# Crossover dispersion of a fluctuating step exchanging adatoms

I want the relaxation rate of a sinusoidal deformation of one surface step when atoms leave and rejoin it through the adatom gas on the two adjoining terraces. Two processes act in series, attachment at the edge and diffusion over the terrace, and the wavevector decides which one sets the rate.

## Premises and conventions

The mean step lies along $y$, and its displacement is $x=h(y,t)$. The upper terrace fills $x<h$ and the lower one $x>h$, so the step moves towards $+x$ when it gains atoms. I write $\Omega$ for the surface area per atom in the monatomic layer that ends at the step, $c$ for the number of adatoms per area, and $k_BT$ for the thermal energy. I assume the following.

1. The step is isolated: each terrace extends to infinity. There is no deposition, no evaporation and no exchange with the bulk.
2. Atoms reach the step from the terraces alone. Diffusion along the edge is left out of the model.
3. Adatoms form a dilute ideal gas with isotropic diffusivity $D$. A straight step is in equilibrium with the density $c_0$ on both terraces.
4. The net number of atoms entering the step per length and time from either terrace is $k(c-c_{\rm eq})$, with $c$ taken at the edge. The coefficient $k$ has the dimension of a velocity and is the same for both terraces.
5. I keep first order in $h$.
6. The adatom field follows the step quasi-statically. I first use this premise and then bound the error it makes.

## Step energy and chemical potential

Let $\beta(\theta)$ be the step free energy per length at the angle $\theta=\arctan h'$ to the $y$ axis, where $h'=\partial h/\partial y$. The energy per length of $y$ is

$$\beta(\theta)\sqrt{1+h'^2}=\beta(0)+\beta'(0)\,h'+\tfrac12\left[\beta(0)+\beta''(0)\right]h'^2+\dots$$

The term $\beta''(0)/2$ comes from expanding $\beta$, and the term $\beta(0)/2$ comes from the extra length. Their sum defines the stiffness $B=\beta(0)+\beta''(0)$, an energy per length, which I take to be positive.

I use periodic boundary conditions over a length $L$. The linear term then integrates to zero, and up to a constant

$$F=\frac B2\int_0^L h'^2\,dy .$$

A small change $\delta h$ gives, after one integration by parts,

$$\delta F=-B\int_0^L h''\,\delta h\,dy .$$

Adding $\delta N$ atoms within $dy$ moves the edge so that $\delta h\,dy=\Omega\,\delta N$. The free energy per added atom, measured from the straight step, is therefore

$$\mu=-\Omega B h''.$$

At a crest $h''<0$, so $\mu>0$, and the crest tends to lose atoms.

The chemical potential of the dilute adatom gas, from the same zero, is $k_BT\ln(c/c_0)$. Setting it equal to $\mu$ gives the density in local equilibrium with the deformed edge,

$$c_{\rm eq}=c_0e^{\mu/k_BT}\simeq c_0\left(1-\frac{\Omega B}{k_BT}h''\right).$$

For one mode, $h=h_q(t)e^{iqy}$ with $q\neq0$, I have $h''=-q^2h$. The modulation of $c_{\rm eq}$ thus has the amplitude

$$e_q=c_0\,\frac{\Omega Bq^2}{k_BT}\,h_q. \tag{1}$$

## Adatom field on the terraces

Under premise 6 the density obeys $\nabla^2c=0$ on each terrace. I write $c=c_0+u_\pm(x)e^{iqy}$, with the upper sign for $x>0$. Then $u_\pm''=q^2u_\pm$, and the solutions that stay bounded far from the step are

$$u_\pm(x)=a_\pm e^{-|q||x|}.$$

The edge conditions belong at $x=h$, but I may impose them at $x=0$. The unperturbed density is uniform, so $c-c_0$ is already of first order, and shifting the place where it is evaluated changes it at second order. The difference between the normal derivative and $\partial c/\partial x$ is of second order as well.

## Fluxes into the moving edge

Let $v=\dot h_q$ be the velocity amplitude. An edge moving towards $+x$ sweeps up adatoms on the lower side and leaves adatoms behind on the upper side. Relative to the moving edge, the fluxes into the step are

$$J_+=-D|q|a_++c_0v,\qquad J_-=-D|q|a_--c_0v .$$

The diffusive parts are $+D\,\partial c/\partial x$ at $x=0^+$ and $-D\,\partial c/\partial x$ at $x=0^-$. Both equal $-D|q|a_\pm$, since a surplus at the edge spreads outwards.

Premise 4 requires

$$J_\pm=k(a_\pm-e_q), \tag{2}$$

and conservation of atoms requires

$$\frac v\Omega=J_++J_- . \tag{3}$$

I add the two equations (2). The sweeping terms cancel, and with $a=a_++a_-$

$$-D|q|a=k(a-2e_q)\quad\Longrightarrow\quad a=\frac{2k\,e_q}{k+D|q|}.$$

The total flux is $-D|q|a$, so equation (3) becomes

$$v=-2\Omega\,\frac{kD|q|}{k+D|q|}\,e_q .$$

The cancellation relies on equal $k$ and equal $c_0$ on the two sides. It does not require $\Omega c_0$ to be small.

## The dispersion

Inserting (1) gives $\dot h_q=-h_q/\tau_q$ with

$$\boxed{\frac1{\tau_q}=\frac{2\Omega^2c_0Bq^2}{k_BT}\,\frac{kD|q|}{k+D|q|}} \tag{4}$$

The factor 2 counts the two terraces. One factor $\Omega$ converts energy per area swept into energy per atom, and the other converts atoms gained into displacement.

The inverse of (4) shows the two processes in series:

$$\tau_q=\frac{k_BT}{2\Omega^2c_0Bq^2}\left(\frac1k+\frac1{D|q|}\right).$$

The attachment resistance $1/k$ does not depend on wavelength. The diffusion resistance $1/(D|q|)$ grows with wavelength, because atoms must travel a distance of order $1/|q|$ from crest to trough. The two are equal at $|q|=k/D$, which defines the kinetic length $\ell=D/k$.

For $|q|\ell\ll1$ diffusion limits the rate:

$$\frac1{\tau_q}\to\frac{2\Omega^2c_0BD}{k_BT}|q|^3 .$$

For $|q|\ell\gg1$ attachment limits it:

$$\frac1{\tau_q}\to\frac{2\Omega^2c_0Bk}{k_BT}q^2 .$$

Between these limits the local exponent is

$$n(q)=\frac{d\ln(1/\tau_q)}{d\ln|q|}=3-\frac{|q|\ell}{1+|q|\ell}=2+\frac1{1+|q|\ell}. \tag{5}$$

It falls steadily from 3 to 2 as $|q|$ rises and equals $5/2$ at $|q|\ell=1$. The rate there is half of what either limiting law gives, since the two resistances are equal.

## Bound on the quasi-static error

I now drop premise 6 and solve $\partial c/\partial t=D\nabla^2c$ for a mode that decays as $e^{-st}$. The terrace profile becomes $e^{-\kappa|x|}$ with

$$\kappa^2=q^2-\frac sD .$$

The edge conditions keep their form with $|q|$ replaced by $\kappa$ in the diffusive flux. With the length $A=2\Omega^2c_0B/k_BT$, the rate satisfies

$$s=Aq^2\,\frac{kD\kappa}{k+D\kappa}. \tag{6}$$

As $s$ rises from 0 to $Dq^2$, $\kappa$ falls from $|q|$ to 0. The right side of (6) then falls from $1/\tau_q$ to 0 while the left side rises from 0. There is therefore one root in this interval. At the root $\kappa<|q|$, which gives $s<1/\tau_q$.

I define

$$\varepsilon=\frac1{\tau_qDq^2}=\frac{A|q|}{1+|q|\ell}<\frac A\ell .$$

If $\varepsilon<1$, then $s<1/\tau_q$ implies $\kappa/|q|>\sqrt{1-\varepsilon}$. Dividing (6) by (4) yields

$$s\tau_q=\frac{\kappa}{|q|}\,\frac{1+|q|\ell}{1+\kappa\ell}.$$

The second fraction exceeds 1, so

$$\sqrt{1-\varepsilon}<s\tau_q<1 .$$

Since $\sqrt{1-\varepsilon}>1-\varepsilon$, the relative error of (4) is below $\varepsilon$, and hence below $A/\ell$ at every wavelength. The condition $A\ll\ell$ justifies premise 6 for the whole crossover.

## From relaxation to fluctuations

In thermal equilibrium the same $\tau_q$ appears in the time correlations of the step. I expand $h=\sum_qh_qe^{iqy}$, with $h_{-q}=h_q^*$ because $h$ is real. The pair $\pm q$ contributes $BLq^2|h_q|^2$ to $F$. This is quadratic in the real and imaginary parts of $h_q$, each of which carries the mean energy $k_BT/2$. Hence

$$\langle|h_q|^2\rangle=\frac{k_BT}{BLq^2}. \tag{7}$$

I add a random velocity to the linear equation of motion,

$$\dot h_q=-\frac{h_q}{\tau_q}+\eta_q(t),\qquad \langle\eta_q(t)\eta_q^*(t')\rangle=N_q\,\delta(t-t'),$$

and take $\eta_q$ to have zero mean and to be uncorrelated with earlier displacements. Multiplying by $h_q^*(0)$ and averaging removes the noise for $t>0$, so

$$\langle h_q(t)h_q^*(0)\rangle=\frac{k_BT}{BLq^2}\,e^{-t/\tau_q}.$$

The decay time of this correlation is the one in (4).

The noise strength provides an independent check of the prefactor. The stationary solution is $h_q(t)=\int_0^\infty e^{-s/\tau_q}\eta_q(t-s)\,ds$, which gives $\langle|h_q|^2\rangle=N_q\tau_q/2$. With (7) and (4),

$$N_q=\frac{2k_BT}{BLq^2\tau_q}=\frac{4\Omega^2c_0}{L}\,\frac{kD|q|}{k+D|q|}.$$

The stiffness has dropped out. For $|q|\ell\gg1$ this tends to $4\Omega^2c_0k/L$.

I can obtain that limit by counting events. When attachment is slow, the adatom density at the edge stays at $c_0$. Each terrace then delivers $kc_0$ atoms per length and time and receives equally many. With two terraces there are $4kc_0$ events per length and time, and each one changes the area behind the step by $\pm\Omega$. If the events are independent, the noise in $\dot h(y,t)$ has the strength $4\Omega^2kc_0$ per length. The projection $h_q=L^{-1}\int h\,e^{-iqy}dy$ divides this by $L$. The result is again $4\Omega^2c_0k/L$, which confirms the factor 2 in (4).

## Numerical illustration

I take a model step of the Pt(111) kind: a monatomic step between close-packed metal terraces at 1300 K, without bulk exchange. All material parameters are assumed, so the results belong to this model and are not data for platinum.

- Assumed nearest-neighbour spacing: 0.28 nm. The close-packed layer has $\Omega=\sqrt3a_{\rm nn}^2/2$, which is 0.0679 nm².
- Assumed equilibrium coverage $\Omega c_0$: 0.001.
- Assumed stiffness $B$: 500 meV/nm.
- Assumed adatom diffusivity $D$: 10⁻⁴ cm²/s.
- Assumed attachment coefficient $k$ to each terrace: 10 cm/s.

The kinetic length $\ell=D/k$ is 100 nm, so the crossover wavelength $2\pi\ell$ is 628 nm. The length $A$ is 6.06 × 10⁻⁴ nm. The bound $A/\ell$ on the relative quasi-static error is 6.06 × 10⁻⁶.

Equations (4) and (5) give, for three modes around the crossover:

| $q\ell$ | wavelength (nm) | $1/\tau_q$ (1/s) | $\tau_q$ (s) | local exponent $n$ |
|---|---|---|---|---|
| 1/10 | 6280 | 0.00551 | 181 | 2.91 |
| 1 | 628 | 3.03 | 0.330 | 2.50 |
| 10 | 62.8 | 551 | 0.00181 | 2.09 |

From the first row to the last, $q$ grows by a factor of 100 and the rate by a factor of 1.00 × 10⁵. The mean exponent over this range is $5/2$, so neither limiting law describes the whole range.

The plot below shows the rate (4) and its two limiting laws against $q$ over this range, with the temperature held at 1300 K and the material parameters at the values listed above. The full rate stays below both laws, approaching the diffusion limit at small $q$ and the attachment limit at large $q$. The two laws cross at $q=1/\ell$, where the full rate is half their common value.

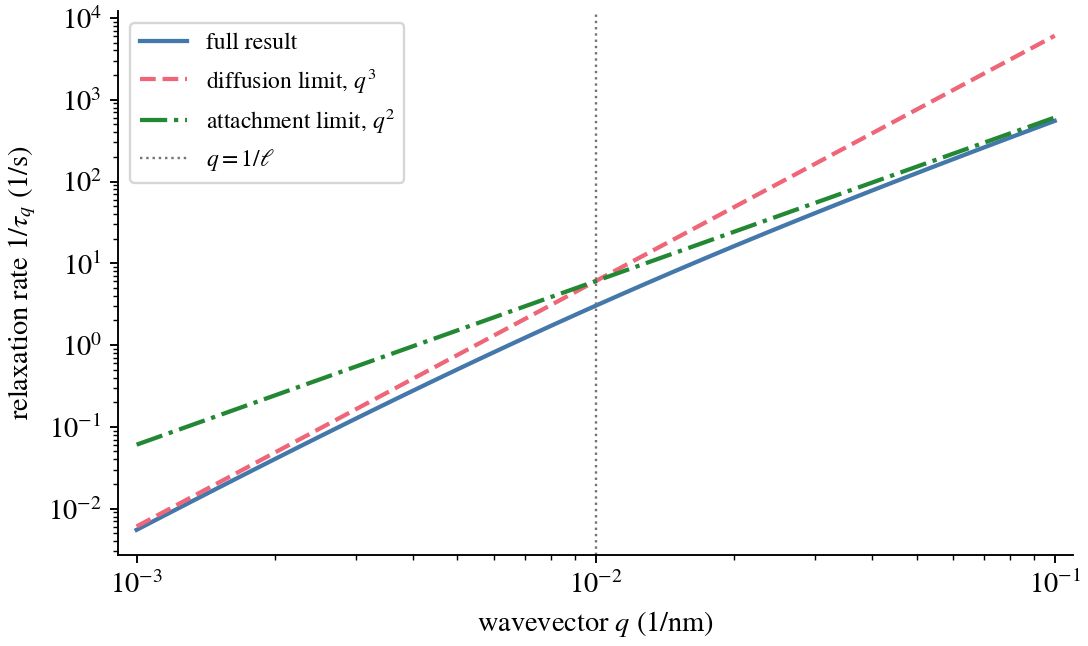

To check the linearisation for the crossover mode, I choose a periodic length $L=20\pi\ell$, which is 6280 nm and holds all three modes. The pair $\pm q$ forms a real wave of amplitude $2|h_q|$. By (7) its root-mean-square value is 1.19 nm. The corresponding slope amplitude $2|q||h_q|$ is 0.0119, and the amplitude of $\mu/k_BT$ is 3.62 × 10⁻⁵. Both are small compared with 1, as the first-order treatment of this mode requires. Its thermal correlation falls to $1/e$ in 0.330 s.